# Pressure and self-limited freezing of a trapped melt pocket

## Statement

A spherical pocket of melt, of radius $a$, is enclosed in a large elastic crystal of the same substance. At the melting temperature $T_0$ for ambient pressure, the pocket is full of melt and free of excess pressure. The whole body is then held at $T=T_0-\theta$, with $\theta>0$ small. The melt is denser than the crystal, so freezing inside the closed pocket needs more room than the melt leaves. If a mass fraction $f$ has frozen, the excess pressure in the remaining melt is

$$
P=\frac{f e-(\beta_l-\beta_s)\theta}{B},\qquad B=\frac1{K_l}+\frac{3}{4G},\qquad e=\frac{\rho_l}{\rho_s}-1 .
$$

Freezing stops at the pressure and fraction

$$
P_{\rm eq}=\frac{\theta}{|dT_m/dP|}=\frac{\rho_l L\,\theta}{e\,T_0},\qquad
f_{\rm eq}=\frac{\theta}{e}\left[\frac{B}{|dT_m/dP|}+\beta_l-\beta_s\right].
$$

Both results are of first order in $\theta$. If melt and crystal have equal expansion coefficients, the first formula becomes $P=fe/B$.

## Symbols and conventions

- $\rho_l$ and $\rho_s$ are the densities of melt and crystal at $T_0$ and ambient pressure, and $v_l=1/\rho_l$, $v_s=1/\rho_s$ are the specific volumes.
- $K_l$ is the isothermal bulk modulus of the melt, and $G$ is the shear modulus of the crystal.
- $\beta_l$ and $\beta_s$ are volumetric expansion coefficients.
- $L>0$ is the heat of melting per unit mass at $T_0$.
- $V_0=4\pi a^3/3$ is the pocket volume at $T_0$, so the enclosed mass is $M=\rho_l V_0$.
- $P$ is the melt pressure minus the ambient pressure. Stresses are likewise counted from the ambient state, and tension is positive.

## Premises

1. The substance is pure, and the pocket exchanges no mass with its surroundings.
2. The temperature is uniform and held at $T$, so the heat of freezing is carried away.
3. The crystal is linearly elastic and isotropic, extends far beyond the pocket, and neither flows plastically nor cracks.
4. The melt fills its space without a void, also when its excess pressure is negative.
5. The frozen mass forms a thin concentric layer that continues the crystal lattice at the wall.
6. The energy and stress of the interface between crystal and melt are set to zero.
7. $\rho_l>\rho_s$, hence $e>0$. The quantities $f$, $P/K_l$, $P/G$, $\beta_l\theta$ and $\beta_s\theta$ are small and of the same order as $\theta/T_0$, while $e$ is held fixed.

## Proof

### Step 1. How far the cavity yields

Let the melt press on the wall with pressure $P$. By symmetry the displacement is radial, $u(r)$. Its strains are $u'$ along the radius and $u/r$ in the two tangential directions. With the Lamé constant $\lambda$, Hooke's law gives

$$
\sigma_r=(\lambda+2G)u'+2\lambda\frac ur,\qquad
\sigma_t=\lambda u'+2(\lambda+G)\frac ur .
$$

The balance of forces, $\sigma_r'+2(\sigma_r-\sigma_t)/r=0$, then becomes

$$
\frac{d}{dr}\left[\frac1{r^2}\frac{d(r^2u)}{dr}\right]=0,
\qquad\text{so}\qquad u=A r+\frac{D}{r^2}.
$$

The stress must vanish far away, which requires $A=0$. The remaining term has $u'=-2D/r^3$ and $u/r=D/r^3$. Its volume strain $u'+2u/r$ is zero, so $\lambda$ drops out:

$$
\sigma_r=-\frac{4GD}{r^3},\qquad \sigma_t=\frac{2GD}{r^3}.
$$

At the wall $\sigma_r(a)=-P$. Therefore $D=Pa^3/(4G)$ and $u(a)=Pa/(4G)$. The relative growth of the cavity is

$$
\frac{\Delta V}{V_0}=\frac{3u(a)}{a}=\frac{3P}{4G}.
$$

The work stored in the crystal is $\tfrac12P\,\Delta V$. Written with the relative growth $x=\Delta V/V_0$, it equals $\tfrac12V_0(4G/3)x^2$.

### Step 2. Volume balance

The space inside the original wall must hold the remaining melt and the frozen layer. To first order the three volumes are as follows.

- The cavity has volume $V_0\,[1-\beta_s\theta+3P/(4G)]$. A cavity in a uniformly cooled crystal shrinks in the same ratio as the crystal, which gives the second term.
- The remaining melt has volume $V_0\,[1-f-\beta_l\theta-P/K_l]$.
- The frozen layer has volume $fM/\rho_s=V_0f(1+e)$.

The strain of the layer is itself of first order. Multiplied by $f$, it changes the volume in second order. The radial stress changes across the layer by an amount of order $fP$, so the pressure on the original wall may be set equal to $P$.

Equating the cavity to the sum of its contents gives

$$
1-f-\beta_l\theta-\frac P{K_l}+f(1+e)=1-\beta_s\theta+\frac{3P}{4G}.
$$

The terms $1$ and $f$ cancel, which leaves

$$
fe-(\beta_l-\beta_s)\theta=P\left(\frac1{K_l}+\frac3{4G}\right)=PB .
$$

This is the first formula of the statement. The left side is the relative volume misfit, denoted $\delta$ below.

### Step 3. Free energy at a given frozen fraction

At fixed temperature and fixed ambient pressure, equilibrium is the minimum of the total Gibbs energy $\Phi$, in which the work against the ambient pressure is included. Take the unfrozen pocket at temperature $T$, with melt and crystal each at ambient pressure, as the zero of energy. Two contributions remain.

**Phase change at ambient pressure.** The specific Gibbs energies of the phases are equal at $T_0$. Their temperature derivatives are minus the specific entropies, which differ by $L/T_0$. Hence, to first order,

$$
g_s(T)-g_l(T)=-\frac{L\theta}{T_0}.
$$

Freezing the mass $fM$ contributes $-fML\theta/T_0=-V_0\rho_lL\theta f/T_0$.

**Elastic energy.** Let the cavity grow by the fraction $x$ and the melt be compressed by the fraction $y$. Together they must take up the misfit, so $x+y=\delta$. The stored energy is

$$
U=V_0\left[\frac12\,\frac{4G}{3}x^2+\frac12K_ly^2\right].
$$

With $y=\delta-x$, the minimum over $x$ satisfies $(4G/3)x=K_ly$. Each side is the pressure $P$, once as seen by the crystal and once as seen by the melt. Thus $x=3P/(4G)$, $y=P/K_l$ and $\delta=PB$, in agreement with Step 2. Insertion gives

$$
U=V_0\left[\frac{3P^2}{8G}+\frac{P^2}{2K_l}\right]=\frac{V_0BP^2}{2}=\frac{V_0\delta^2}{2B}.
$$

The elastic energy of the frozen layer is of order $V_0fP^2/G$. The loss of melt mass changes the compression energy by order $V_0fP^2/K_l$. Both are of third order, whereas the terms kept are of second order. The sum is

$$
\frac{\Phi(f)}{V_0}=\frac{[fe-(\beta_l-\beta_s)\theta]^2}{2B}-\frac{\rho_lL\theta}{T_0}f .
$$

### Step 4. Where freezing stops

The derivative with respect to the frozen fraction is

$$
\frac1{V_0}\frac{d\Phi}{df}=eP-\frac{\rho_lL\theta}{T_0}.
$$

It vanishes at

$$
P_{\rm eq}=\frac{\rho_lL\theta}{eT_0}.
$$

The second derivative is $V_0e^2/B>0$, so the stationary point is a minimum in $f$. Substituting $P_{\rm eq}$ in the volume balance yields

$$
f_{\rm eq}=\frac{P_{\rm eq}B+(\beta_l-\beta_s)\theta}{e}.
$$

The driving force for freezing can now be written as

$$
-\frac1{V_0}\frac{d\Phi}{df}=\frac{e^2}{B}\,(f_{\rm eq}-f).
$$

It falls linearly as the solid grows and changes sign at $f_{\rm eq}$. Beyond that fraction the free energy favours melting. This is the self-limitation.

### Step 5. Connection with the melting line

Under a common hydrostatic pressure, melt and crystal coexist when $g_l(T,P)=g_s(T,P)$. Differentiating along the coexistence line gives the Clausius–Clapeyron relation

$$
\frac{dT_m}{dP}=\frac{T_0(v_l-v_s)}{L}.
$$

Since $v_s-v_l=e/\rho_l$,

$$
\frac{dT_m}{dP}=-\frac{T_0e}{\rho_lL}.
$$

The slope is negative because $e>0$. Comparison with Step 4 gives $P_{\rm eq}=\theta/|dT_m/dP|$, and the expression for $f_{\rm eq}$ in the statement follows. $\square$

The pressure in this relation is that of the melt. The stress in the surrounding crystal is not hydrostatic: at the wall $\sigma_r=-P$ and $\sigma_t=+P/2$, so the mean stress $(\sigma_r+2\sigma_t)/3$ is zero. The minimum of $\Phi$ nevertheless gives the hydrostatic melting slope, because the elastic energy of the newly frozen layer enters in third order.

## Consequences

**Size.** The radius cancels from $P_{\rm eq}$ and $f_{\rm eq}$. It enters the thickness $t$ of the frozen layer. Dividing the layer volume $V_0f(1+e)$ by the wall area $4\pi a^2$ gives

$$
t=\frac{a f(1+e)}3 .
$$

**Stiffness.** The final pressure contains neither $K_l$ nor $G$. They determine how much must freeze to reach it. A softer crystal or a more compressible melt has a larger $B$ and therefore a larger $f_{\rm eq}$.

**Start of freezing.** At $f=0$ the melt pressure is $-(\beta_l-\beta_s)\theta/B$. If $\beta_l>\beta_s$, the melt is first under tension. The fraction $(\beta_l-\beta_s)\theta/e$ must freeze to bring the excess pressure back to zero, and the rest builds up $P_{\rm eq}$.

**Load on the crystal.** The largest shear stress at the wall is $(\sigma_t-\sigma_r)/2=3P/4$. Premise 3 requires the crystal to carry this stress without plastic flow.

## The shear modulus for a cubic crystal

A cubic crystal has three stiffnesses, $C_{11}$, $C_{12}$ and $C_{44}$. The Voigt average

$$
G_V=\frac{C_{11}-C_{12}+3C_{44}}5
$$

gives a lower bound on the yielding of the cavity, as the following argument shows.

Take the radial field of Step 1 as a trial field. With $\mathbf n$ the unit vector along the radius and components referred to the cubic axes, its strain is

$$
\varepsilon_{ij}=\frac{D}{r^3}(\delta_{ij}-3n_in_j),
$$

where $\delta_{ij}$ is the Kronecker symbol. The trace is zero, so $2\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}=-\sum_i\varepsilon_{ii}^2$. The cubic energy density becomes

$$
W=\frac{C_{11}-C_{12}}2\sum_i\varepsilon_{ii}^2+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .
$$

The averages over all directions follow from $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\ne j$:

$$
\Big\langle\sum_i(1-3n_i^2)^2\Big\rangle=\frac{12}5,\qquad
\Big\langle\sum_{i<j}9n_i^2n_j^2\Big\rangle=\frac95 .
$$

Hence $\langle W\rangle=6G_VD^2/r^6$. This is the energy density of the same field in an isotropic crystal of shear modulus $G_V$.

At fixed $P$ the true displacement minimises $\Pi=U_c-P\,\Delta V$, where $U_c$ is the elastic energy of the crystal. At the minimum $U_c=\tfrac12P\,\Delta V$, and so $\Pi=-\tfrac12P\,\Delta V$. The trial field with $D=Pa^3/(4G_V)$ also has $U_c=\tfrac12P\,\Delta V_{\rm trial}$, and gives $\Pi=-\tfrac12P\,\Delta V_{\rm trial}$. Since the true $\Pi$ cannot be larger,

$$
\frac{\Delta V}{V_0}\ge\frac{\Delta V_{\rm trial}}{V_0}=\frac{3P}{4G_V}.
$$

Steps 2 to 4 use the cavity compliance $\Delta V/(V_0P)$ alone. In a cubic crystal $P_{\rm eq}$ is therefore unchanged, and the formula for $f_{\rm eq}$ with $G=G_V$ is a lower bound for the same remaining parameters.

## Numerical illustration

Consider a model silicon pocket of diameter 10 µm, held 1 K below its melting point. The compiled stiffnesses of silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model assumes that they apply at the holding temperature, and it replaces the cubic crystal by an isotropic one with $G=G_V=$ 68.0 GPa.

The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Crystal density $\rho_s$ | 2.3 g/cm³ |
| Melt density $\rho_l$ | 2.55 g/cm³ |
| Melting temperature $T_0$ | 1690 K |
| Heat of melting $L$ | 1800 J/g |
| Melt bulk modulus $K_l$ | 40 GPa |
| Melt expansion $\beta_l$ | 100 ppm/K |
| Crystal expansion $\beta_s$ | 10 ppm/K |

The densities give $e=$ 0.109. The melting slope is then

$$
\left|\frac{dT_m}{dP}\right|=\frac{T_0e}{\rho_lL},
$$

which equals 40.0 K/GPa. The final excess pressure of the melt is $P_{\rm eq}=$ 25.0 MPa.

The combined compliance is $B=$ 0.0360 GPa⁻¹. The misfit needed to sustain the pressure is $P_{\rm eq}B=$ 9.00 × 10⁻⁴, and the thermal term is $(\beta_l-\beta_s)\theta=$ 9.00 × 10⁻⁵. Their sum divided by $e$ gives

$$
f_{\rm eq}=\frac{P_{\rm eq}B+(\beta_l-\beta_s)\theta}{e},
$$

or 0.911 percent of the enclosed mass. Of this, 0.828 percentage points build up the pressure, and 0.0828 percentage points make up for the thermal contraction.

A melt of half the bulk modulus stops freezing at the same pressure as the model melt, but only after a larger fraction has frozen. The figure shows $P$ against an imposed frozen fraction $f$ for $K_l=$ 40 GPa and $K_l=$ 20 GPa, with $\theta=$ 1 K and all other parameters as above. The lines start slightly below zero, where the melt is under tension, and cross $P_{\rm eq}$ at 0.911 and 1.49 percent; beyond its crossing, each pocket would lower its free energy by melting.

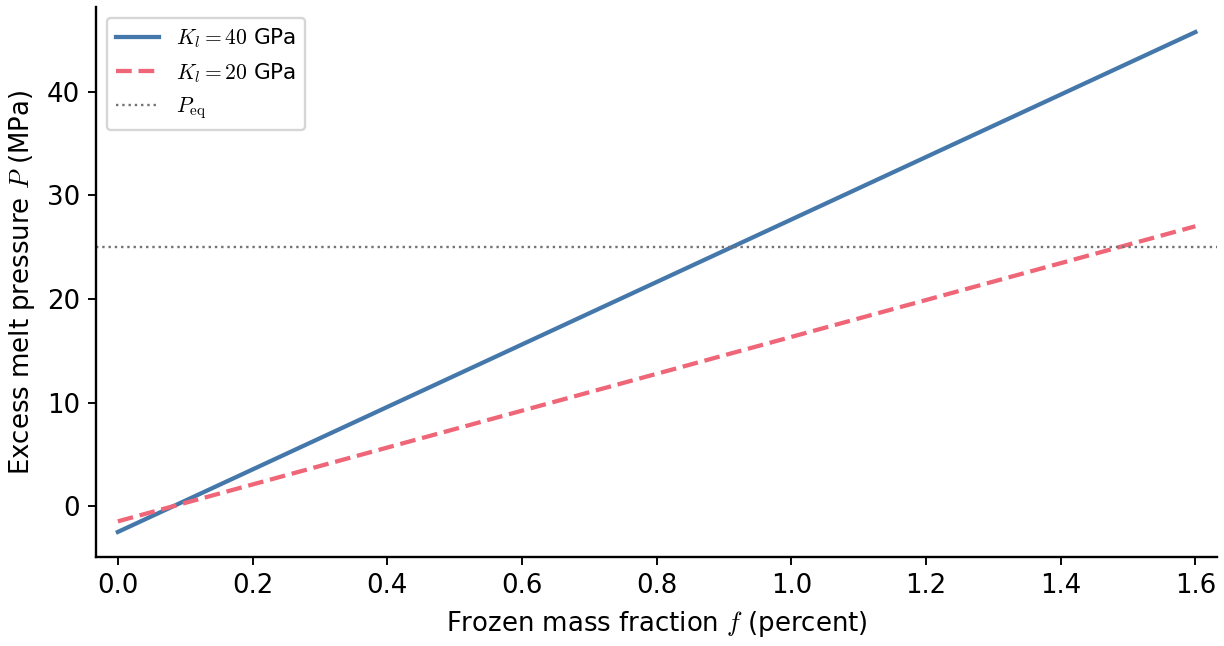

With $a=$ 5 µm, the frozen layer is 16.8 nm thick. The largest shear stress at the wall is 18.7 MPa, which the model crystal carries elastically. At this fixed temperature the model pocket remains mostly liquid, with its melt at the pressure that lowers the melting point by 1 K.